**How the gap of a localised level pair responds to its metal gates**

A small neutral defect in a gate insulator has one occupied level and one empty level. Both are weakly coupled to a planar metal gate at distance z, and tunnelling broadening is left out. Let C be the gap of the defect in the unbounded insulator minus its gap when the gate is present. A positive C means that the metal closes the gap.

**Question**

The starting point is a single gate at z = 2 nm and an insulator of assumed electronic relative permittivity κ = 4. In each case below, one condition is changed from this starting point. Does C rise or fall, and by how much?

A. The gate is moved away to z = 3 nm.
B. The insulator is replaced by one of assumed permittivity κ = 5, and C is referred to the gap in that new insulator.
C. A second, identical gate is added at the same distance on the other side of the defect.
D. The static GW self-energy is replaced by Hartree–Fock exchange or by a local density-functional potential.

**Premises and level shifts**

The gates are perfect conductors held at fixed potential, and z is measured from the image plane. The insulator is uniform and fills the space up to the gates. W(r,r′) is the static screened interaction energy of two electrons, and ΔW is the part of it that the metal adds. The orbitals are kept fixed, and ΔW is taken as constant over the extent of the two levels. The metal leaves the density matrix there unchanged, and any static potential it adds is uniform there.

Static GW consists of screened exchange and a Coulomb hole. The metal changes them by

ΔΣ(r,r′) = −ρ(r,r′) ΔW(r,r′) + ½ δ(r−r′) ΔW(r,r′),

where ρ(r,r′) = Σᵢ φᵢ(r)φᵢ*(r′) runs over the occupied states of the same spin. In the expectation value for level a, both r and r′ lie where φₐ has weight, so ΔW can be taken out of the integrals. Orthonormality then leaves

Δεₐ = (½ − fₐ) ΔW,

with fₐ = 1 for the occupied level and fₐ = 0 for the empty one. Since ΔW is negative, as shown below, the occupied level rises by |ΔW|/2 and the empty level falls by |ΔW|/2. Hence C = |ΔW|. A uniform static potential moves both levels equally and drops out of C.

**Prediction by reasoning**

ΔW is the energy of an electron in the potential of the charge that another electron at the same place induces on the metal. To find it, write the potential of a unit source as

1/√(ρ² + s²) = ∫₀^∞ J₀(kρ) e^(−k|s|) dk,

where ρ is now the lateral distance and s the height above the source. The metal must cancel each k component on its surface.

One gate: the added component at the source is −e^(−2kz).

Two gates a distance d apart, source midway: the added component at height s is −a cosh(ks). Cancellation at s = ±d/2 requires a = 2/(e^(kd) + 1), so the value at the source is −a.

Both are negative, so ΔW < 0. The four predictions follow.

A. The component e^(−2kz) shrinks as z grows, so C falls. With 2kz as integration variable, C ∝ 1/z.

B. The insulator divides every potential by κ, so C falls as 1/κ.

C. With d = 2z and u = e^(−2kz), the component changes from u to 2u/(1 + u). Because 0 < u < 1, this is more than u and less than 2u. C therefore rises, but it does not double.

D. Hartree–Fock exchange contains the bare interaction in place of W, and a local potential depends on the density at the same point. Neither changes under the stated premises, so C falls to zero.

**Calculation**

Integrating over k gives

one gate: C₁ = e²/(8πε₀κz),
midway between two gates: C₂ = 2 ln 2 · e²/(4πε₀κd).

At the starting point C₁ = 90.0 meV, so each level moves by 45.0 meV. For case C, d = 2z gives C₂/C₁ = 2 ln 2 = 1.39, which lies between 1 and 2 as predicted.

The distance z is varied in the figure, which shows C for one gate and for a defect midway between two gates, both at κ = 4, and for one gate at κ = 5. All three curves fall as 1/z. At every distance the second gate raises C above the one-gate curve, and the higher permittivity lowers it.

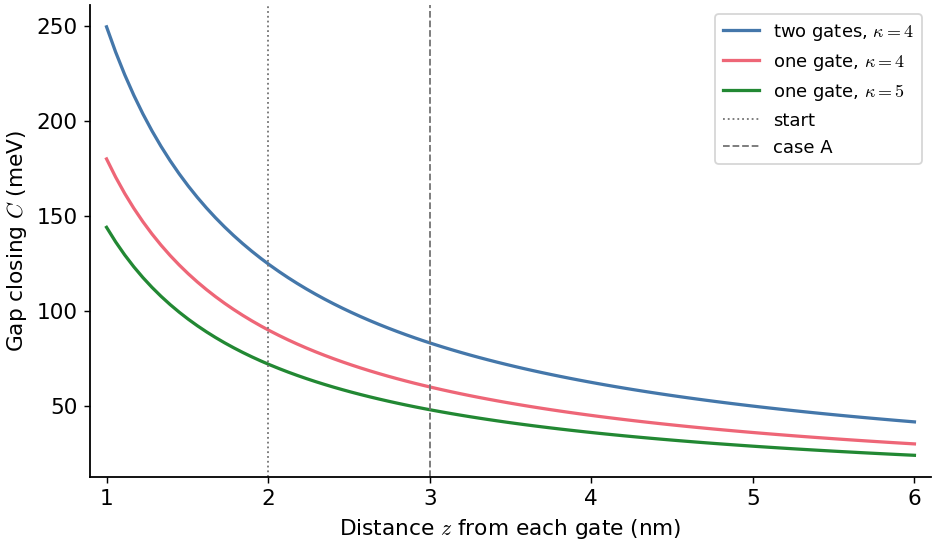

| Case | C (meV) | Change in C (meV) |
|---|---|---|
| Start | 90.0 | 0 |
| A, gate farther away | 60.0 | −30.0 |
| B, higher permittivity | 72.0 | −18.0 |
| C, second gate | 125 | +34.8 |
| D, no screened interaction | 0 | −90.0 |

**Answer**

C falls in A, B and D and rises in C, by the amounts in the last column. In A and C the insulator and the self-energy stay the same, so the gap itself changes by the opposite amount: it widens by 30.0 meV when the gate recedes and narrows by 34.8 meV when the second gate is added.